Student: Suppose a precursor film burns and heats an oxide channel from within. I would divide the heat released per volume by the film's heat capacity per volume and call the result the temperature rise. The thickness cancels. Why should a thin film be any different?

Lecturer: That quotient assumes that all the heat stays in the film. Let us put the substrate in and see how much can stay. Heat flows along x, with the film at x = 0 and the substrate at x > 0. The film has thickness d and volumetric heat capacity c_f, so its heat capacity per area is C = c_f d. The substrate has conductivity k and volumetric heat capacity c_s. All of these are constants. Define the diffusivity D = k/c_s and the effusivity b = √(k c_s).

Student: And the combustion?

Lecturer: The film releases net heat u per volume, hence Q = u d per area, at the constant rate Q/τ from t = 0 to t = τ, and none afterwards. The film has one temperature, equal to that of the substrate surface, and no reaction heat leaves through its top. At first the substrate is taken as infinitely deep.

Student: But a hot plate is changing the temperature of the whole stack at the same time.

Lecturer: With constant properties and a prescribed release, the equations are linear. So subtract the temperature that the same stack would have on the same plate without the reaction. The difference T(x,t) is the rise due to combustion. It starts at zero, and the plate's heating programme has dropped out. Write S(t) = T(0,t) for the rise of the film and P(t) for the release rate per area. Then

∂T/∂t = D ∂²T/∂x² in the substrate,
C dS/dt − k ∂T/∂x = P(t) at x = 0.

The second line is the film's energy balance: the heat released is either stored in the film or conducted into the substrate.

Student: Those are two coupled equations. How do you get the film temperature alone?

Lecturer: By a Laplace transform in time, f̂(p) = ∫₀^∞ e^(−pt) f(t) dt with p > 0. Since T starts at zero, the heat equation becomes p T̂ = D ∂²T̂/∂x². Its solution that stays bounded at large x is

T̂ = Ŝ e^(−x√(p/D)).

The transformed flux into the substrate is −k ∂T̂/∂x at x = 0, which is k√(p/D) Ŝ. Because k/√D = √(k c_s) = b, this equals b√p Ŝ. The film balance is then

(C p + b√p) Ŝ = P̂.

Of the substrate's properties, the film temperature depends on b alone.

Student: Fine, but I want a temperature in time, not in p.

Lecturer: Let g(t) be the film's response to a unit of heat per area released at t = 0. Its transform is ĝ = 1/(C p + b√p). A product of transforms belongs to a convolution, so

S(t) = ∫₀^t P(s) g(t − s) ds.

To find g, consider the function

E(y) = e^y erfc(√y), with E(0) = 1.

Differentiation gives E′ = E − 1/√(πy). Now transform in y, with transform variable r > 1. The transform of 1/√(πy) is 1/√r, so

r Ê − 1 = Ê − 1/√r,
Ê = (1 − 1/√r)/(r − 1) = 1/(r + √r).

This has the shape we need. Set t₀ = C²/b² and try g(t) = E(t/t₀)/C. Its transform is

(t₀/C) Ê(p t₀) = (t₀/C)/(p t₀ + √(p t₀)) = 1/(C p + C√p/√t₀) = 1/(C p + b√p),

where the last step uses √t₀ = C/b. A continuous function is fixed by its transform at all large p, so this is g.

Student: An exponential that grows, times an error function that falls. How do I know that the product doesn't grow?

Lecturer: Write the complementary error function as an integral and shift its variable by √y:

E(y) = (2/√π) ∫₀^∞ e^(−z² − 2z√y) dz.

The integrand is positive and decreases as y increases, so E is positive and decreasing. Two bounds follow. First, E(y) ≤ E(0) = 1. Second, e^(−z²) ≤ 1, so

E(y) ≤ (2/√π) ∫₀^∞ e^(−2z√y) dz = 1/√(πy).

For the film these say

g(t) ≤ 1/C and g(t) ≤ 1/(b√(πt)).

The first is the film keeping all its heat. The second contains no film heat capacity at all.

Student: When is the film hottest? It could go on warming after the combustion stops.

Lecturer: It can't in this model. For t ≤ τ the convolution is S(t) = (Q/τ) ∫₀^t g(s) ds, which rises because g is positive. For t > τ it is (Q/τ) times the integral of g from t − τ to t. That window has fixed length and moves towards smaller values of g, so S falls. The peak is therefore at t = τ:

S(τ) = (Q/τ) ∫₀^τ g(s) ds.

Insert the second bound on g:

S(τ) ≤ (Q/τ) ∫₀^τ ds/(b√(πs)) = (Q/τ) · 2√τ/(b√π) = 2Q/(b√(πτ)).

Call the right-hand side B. With Q = u d,

B = 2 u d/(b√(πτ)).

At fixed u, b and τ, the bound is proportional to the film thickness.

Student: A bound may be far too generous. Is the actual peak anywhere near B?

Lecturer: We can integrate g in full. From E = E′ + 1/√(πy),

∫₀^Y E(y) dy = E(Y) − 1 + 2√(Y/π).

With Y = τ/t₀ the peak is

S(τ) = (Q t₀/(Cτ)) [E(Y) − 1 + 2√(Y/π)].

The last term in the bracket gives B, since √t₀/C = 1/b. The other two lower the peak by the fraction

(B − S(τ))/B = (1 − E(Y))/(2√(Y/π)) ≤ (√π/2) √(t₀/τ).

So for an infinitely deep substrate the peak approaches B when τ is long compared with t₀.

Student: Now my adiabatic value. You still haven't shown that it is wrong.

Lecturer: Your value is A = Q/C = u/c_f, in which the thickness does cancel. The first bound on g gives S(τ) ≤ A, so A is a ceiling too. The peak is below both ceilings, and what matters is which is lower:

B/A = 2C/(b√(πτ)) = 2 c_f d/(b√(πτ)).

This ratio is less than 1 when

τ > τ_c = 4 c_f² d²/(π b²).

For any longer release, the substrate's ceiling lies below the adiabatic one.

Student: Then a nanometre film is excluded from its adiabatic temperature simply by being thin?

Lecturer: By being thin for the given duration. If τ tends to zero at fixed d, the average of g over the release tends to g(0) = 1/C, and the peak tends to A. Thickness alone decides nothing. But τ_c is proportional to d², so a film ten times thinner needs a release a hundred times shorter to reach the same fraction of A. That follows from the peak formula too: S(τ)/A depends on τ/t₀ alone, and t₀ is also proportional to d².

Where the two ceilings cross, at τ = τ_c, the peak is only 0.52 of A. The plot shows S(τ)/A for the infinitely deep substrate against τ/t₀, together with both ceilings divided by A. The peak stays near the adiabatic ceiling for short releases and approaches the substrate's for long ones.

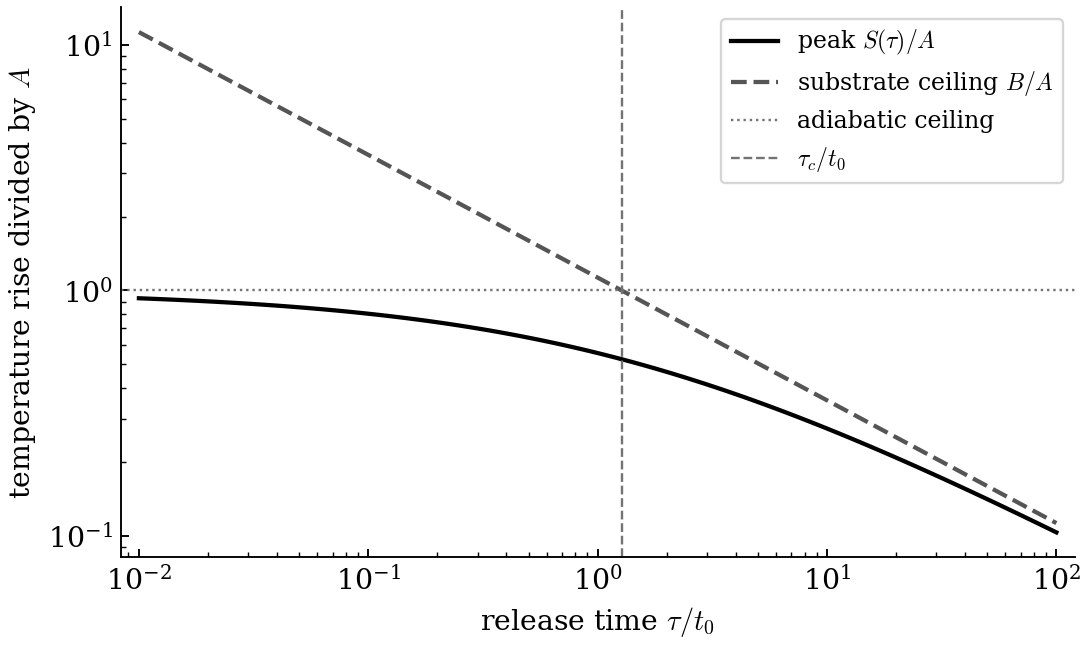

Student: I have one more objection. On a hot plate the release may last a minute. Heat can reach the back of a substrate in that time, and you assumed that there was no back.

Lecturer: Then give the substrate a thickness L, and let the plate hold the back face at its programmed temperature whether or not the film reacts. The rise due to combustion is then zero at x = L. Let w be the rise for the deep substrate minus the rise for this finite one, with the same film and the same release. Subtracting the two sets of equations removes the source:

∂w/∂t = D ∂²w/∂x² for 0 < x < L,
C ∂w/∂t = k ∂w/∂x at x = 0,
w = 0 at t = 0.

At x = L, w equals the rise in the deep substrate. That is not negative, by the minimum principle for the heat equation: the deep substrate starts at zero, its surface rise S is positive, and its rise vanishes far away.

Student: And why can't w become negative at the film?

Lecturer: Suppose that it had a negative minimum over the slab up to some time. By the strong minimum principle, that minimum can't lie inside the slab, because w started at zero. It can't lie at t = 0 or at x = L, where w is not negative. That leaves x = 0. At a minimum there, ∂w/∂t ≤ 0, while Hopf's lemma gives ∂w/∂x > 0. The film condition C ∂w/∂t = k ∂w/∂x contradicts this. So w ≥ 0, and the film on the finite substrate is never hotter than the film on the deep one. B remains an upper bound.

Student: Then put in numbers. I have a 50 nm precursor film on a 1 mm fused-silica plate, and a slow hot-plate anneal.

Lecturer: We have no measured properties here, so I use a model glass in the place of fused silica. Its assumed conductivity is 1.5 W/(m K) and its assumed volumetric heat capacity is 1.5 × 10⁶ J/(m³ K). For the film I assume a heat release of 2 × 10⁹ J/m³ and a heat capacity of 2 × 10⁶ J/(m³ K). The release is assumed to be spread uniformly over 60 s of the anneal. The results belong to this model.

Student: The areal heat is Q = u d = 100 J/m², and the effusivity is b = √(k c_s) = 1500 J/(m² K √s).

Lecturer: Does heat reach the back during the release?

Student: The diffusion length √(Dτ) is 7.75 mm, more than the thickness of the plate. So I need the argument with the held back face. The bound is then

B = 2Q/(b√(πτ)) = 0.00971 K.

And my adiabatic value is A = u/c_f = 1000 K.

Lecturer: Their ratio B/A is 9.71 × 10⁻⁶. How short would the release have to be before the two ceilings met?

Student: τ_c = 4 c_f² d²/(π b²) = 5.66 ns. The assumed release is longer than that, so the substrate sets the lower ceiling. In this model the combustion heat raises the film by at most 0.00971 K above the temperature that the hot plate alone would give it.